# Generalised Kohn–Sham equations: what moves when the screening is changed

**The question.** A screened-exchange description of the valence electrons of silicon contains a screening wave number, a weight of exchange and a density. When one of them is changed, which results move, in which direction, and how far?

**On the premises.** Hartree atomic units are used, and $x=(\mathbf r,\sigma)$ combines position and spin. There are $N$ nonrelativistic electrons in a local potential $v(\mathbf r)$. The constrained search over antisymmetric states $\Psi$ of density $n$ gives

$$F_{HK}[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle,\qquad E_0=\min_n\Big\{F_{HK}[n]+\int vn\Big\}.$$

All minima are assumed to be attained, and the functionals differentiable at the minimiser.

**On why determinants suffice.** Choose a functional $S[\Phi]$ of Slater determinants that is unchanged by unitary mixing of the occupied orbitals $\phi_j$. Define

$$F_S[n]=\min_{\Phi\to n}S[\Phi],\qquad R_S[n]=F_{HK}[n]-F_S[n].$$

By the Harriman–Lieb construction every admissible density belongs to some determinant, so both functionals are defined wherever $F_{HK}$ is. The terms $R_S$ and $\int vn$ are the same for all determinants of one density. The searches over $n$ and over $\Phi\to n$ therefore merge:

$$E_0=\min_\Phi\Big\{S[\Phi]+R_S[n_\Phi]+\int vn_\Phi\Big\}.\tag{1}$$

The minimiser has $S[\Phi]=F_S[n_\Phi]$, since otherwise another determinant of the same density would lie lower. Its density thus minimises $F_{HK}+\int vn$ and is a ground-state density of the interacting system.

**On why the remainder is a local potential.** Write $\delta S/\delta\phi_j^*=\hat O_S\phi_j$. Because $n=\sum_{j,\sigma}|\phi_j|^2$, the chain rule gives $\delta R_S/\delta\phi_j^*=v_R\phi_j$ with $v_R(\mathbf r)=\delta R_S/\delta n(\mathbf r)$. Orthonormality brings a Hermitian matrix of Lagrange multipliers, which a unitary mixing diagonalises:

$$\big(\hat O_S+v_R+v\big)\phi_j=\varepsilon_j\phi_j.\tag{2}$$

These are the generalised Kohn–Sham equations. For $S=\langle\hat T\rangle$ the remainder is the Hartree plus exchange-correlation energy, $v_R=v_H+v_{xc}$, and (2) becomes the Kohn–Sham equations.

**On the screened choice.** With $\gamma(x,x')=\sum_j\phi_j(x)\phi_j^*(x')$, the Hartree energy $E_H$ and $w(r)=a\,e^{-qr}/r$, where $a>0$, take

$$S=\langle\hat T\rangle+E_H-\tfrac12\iint w(|\mathbf r-\mathbf r'|)\,|\gamma(x,x')|^2\,dx\,dx'.$$

The weight $a$ and the wave number $q$ stay fixed while the orbitals are varied. The two factors of $\gamma$ contribute equally and cancel the one half:

$$\hat O_S\phi(x)=\big(-\tfrac12\nabla^2+v_H\big)\phi(x)-\int w(|\mathbf r-\mathbf r'|)\,\gamma(x,x')\,\phi(x')\,dx'.$$

**On what cannot respond.** Raising $q$ or lowering $a$ weakens $w$ at every distance. This raises $S$ for each determinant and hence raises $F_S$. Since $F_{HK}$ contains neither parameter, $R_S$ falls by the same amount. By (1), $E_0$ and the ground-state density stay put. This argument places no such constraint on the eigenvalues.

**On the model.** The sX-LDA scheme takes $a=1$ and replaces the remainder by

$$R_S\approx\int\big[e_{xc}(n)-e_{sx}(n)\big]\,d^3r.$$

Here $e_{xc}$ is the exchange-correlation energy per volume of the uniform gas, and $e_{sx}$ is the screened exchange energy per volume of a filled Fermi sphere. The same form is used below for other $a$.

Represent the valence electrons by an unpolarised uniform gas on a neutralising background, so that $v+v_H=0$, with an assumed density of 2 × 10²³ cm⁻³. All results that follow are this model's. The Fermi wave number $k_F=(3\pi^2n)^{1/3}$ is 18.1 nm⁻¹. The reference case has $a=1$ and the Thomas–Fermi value $q=(4k_F/\pi)^{1/2}$, which is 20.9 nm⁻¹. The ratio $z=q/k_F$ is then 1.15.

**On the cancellation at the Fermi level.** Plane waves solve (2), with the exchange eigenvalue

$$\Sigma(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi a}{|\mathbf k-\mathbf k'|^2+q^2}.\tag{3}$$

The energy $e_{sx}$ is quadratic in the occupations, and added electrons enter at $k_F$, so $de_{sx}/dn=\Sigma(k_F)$. With $\mu_{xc}=de_{xc}/dn$,

$$v_R=\mu_{xc}-\Sigma(k_F),\qquad\varepsilon(k)=\tfrac12k^2+\mu_{xc}+\Sigma(k)-\Sigma(k_F).\tag{4}$$

The Fermi level is therefore independent of $a$ and $q$. The occupied band has the width

$$B=\tfrac12k_F^2+\Delta,\qquad\Delta=\Sigma(k_F)-\Sigma(0).$$

**On the sign, by reasoning.** In the variable $\mathbf p=\mathbf k-\mathbf k'$, (3) integrates a decreasing function of $p$ over a ball centred at $\mathbf k$. Move the centre outwards. The points that leave the ball are replaced by their mirror images in the plane midway between the two centres, and these lie farther from the origin. Hence $\Sigma(k)$ rises with $k$, and $\Delta>0$.

The derivative $\partial\Sigma/\partial q$ integrates $8\pi aq/(p^2+q^2)^2$, which also decreases with $p$, so this derivative falls with $k$. By (4), stronger screening draws occupied and empty levels towards the Fermi level, and weaker screening spreads them apart.

**On the size, by reasoning.** The mean of $p^2$ over the ball is $3k_F^2/5$ for $k=0$ and $8k_F^2/5$ for $k=k_F$. Replacing $p^2$ by its mean in (3) gives the estimate

$$\Delta\approx\frac{ak_F}{\pi}\,\frac{2/3}{(z^2+3/5)(z^2+8/5)}.\tag{5}$$

Five changes, each made from the reference case, are predicted to act as follows.

1. Halving $q$ widens the band and multiplies $\Delta$ by about 3.1.
2. Doubling $q$ narrows the band and multiplies $\Delta$ by about 0.14.
3. Halving $a$ leaves the plane waves unchanged, so it halves $\Delta$.
4. Multiplying $n$ by 1.1 at fixed $q$ raises $k_F$ and lowers $z$. Both increase $\Delta$, together by a factor of about 1.11.
5. Replacing the exponential screening by a constant means $q=0$ and $a=1/\epsilon$. Take for $\epsilon$ the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute). The longer range and the smaller weight compete, and (5) predicts a net narrowing, with a factor of about 0.50 in $\Delta$.

**On the calculation.** The angular integral in (3) leaves

$$\Sigma(k)=-\frac{a}{2\pi k}\int_0^{k_F}k'\ln\frac{(k+k')^2+q^2}{(k-k')^2+q^2}\,dk'.$$

Taking the limit $k\to0$, and integrating by parts at $k=k_F$, gives

$$\Sigma(0)=-\frac{2ak_F}{\pi}\Big[1-z\arctan\frac1z\Big],$$

$$\Sigma(k_F)=-\frac{ak_F}{\pi}\Big[1-z\arctan\frac2z+\frac{z^2}{4}\ln\Big(1+\frac4{z^2}\Big)\Big].$$

Thus $\Delta=(ak_F/\pi)\,g(z)$, where

$$g(z)=1-2z\arctan\frac1z+z\arctan\frac2z-\frac{z^2}{4}\ln\Big(1+\frac4{z^2}\Big)\tag{6}$$

and $g\to1$ as $z\to0$. The reference width is 13.3 eV, of which 12.5 eV is kinetic.

| Case | Factor in $\Delta$ from (5) | Factor in $\Delta$ from (6) | $\Delta$ (eV) | Change of $B$ (eV) | $\Sigma(k_F)$ (eV) |
|---|---|---|---|---|---|
| Reference | 1 | 1 | 0.822 | 0 | −2.10 |
| $q$ halved | 3.14 | 3.25 | 2.67 | 1.85 | −3.89 |
| $q$ doubled | 0.138 | 0.149 | 0.122 | −0.699 | −0.813 |
| $a$ halved | 1/2 | 1/2 | 0.411 | −0.411 | −1.05 |
| $n$ raised | 1.11 | 1.11 | 0.910 | 0.906 | −2.25 |
| Constant screening | 0.503 | 0.862 | 0.709 | −0.113 | −0.709 |

**On reading the table.** All five predicted signs hold, and the first four factors agree with the calculation to within a tenth. The fifth prediction overstates the narrowing, because (5) gives $25/36$ of the calculated $\Delta$ at $z=0$ but 1.19 times the calculated $\Delta$ in the reference case.

The plot below shows $\Delta$ from (5) and (6) against $z$ on logarithmic axes, with $a=1$ and $k_F$ held at 18.1 nm⁻¹. The estimate lies a little above the calculation at all three marked values of $q$, so it gives their ratios well, but it falls below the calculation when the screening is weak. The horizontal line marks the constant-screening result, 0.709 eV for $q=0$ and $a=1/\epsilon$, which the calculated curve reaches just beyond the reference value $z=1.15$.

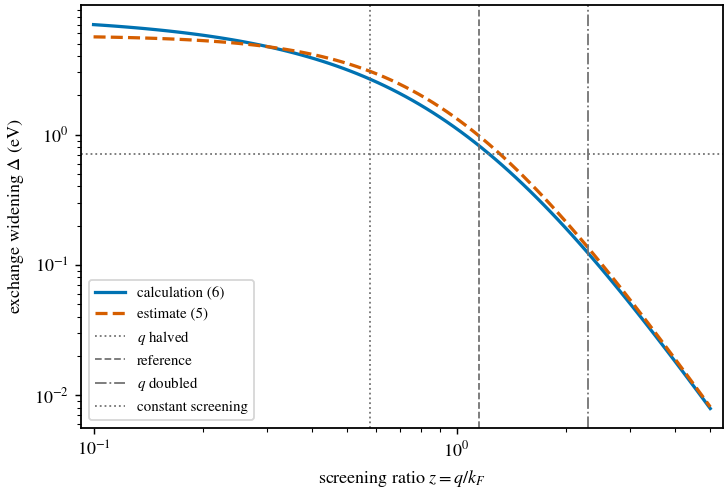

When $q$ is halved, $\Sigma(k_F)$ falls by 1.79 eV and $v_R$ rises by the same amount. The value $\Sigma(0)$ falls by 3.64 eV, so the band bottom drops by the difference, 1.85 eV. When the density is raised, most of the widening is kinetic: 0.818 eV, against 0.0880 eV from exchange.

**On the limit of strong screening.** For $q\to\infty$ at fixed $k$, the leading term of (3) is $-2\pi an/q^2$. It does not depend on $k$, so $v_R$ cancels it in (4). Expanding (6) gives $g\simeq2/(3z^4)$, so $\Delta$ vanishes as $q^{-4}$, and (4) returns to the Kohn–Sham band $\tfrac12k^2+\mu_{xc}$.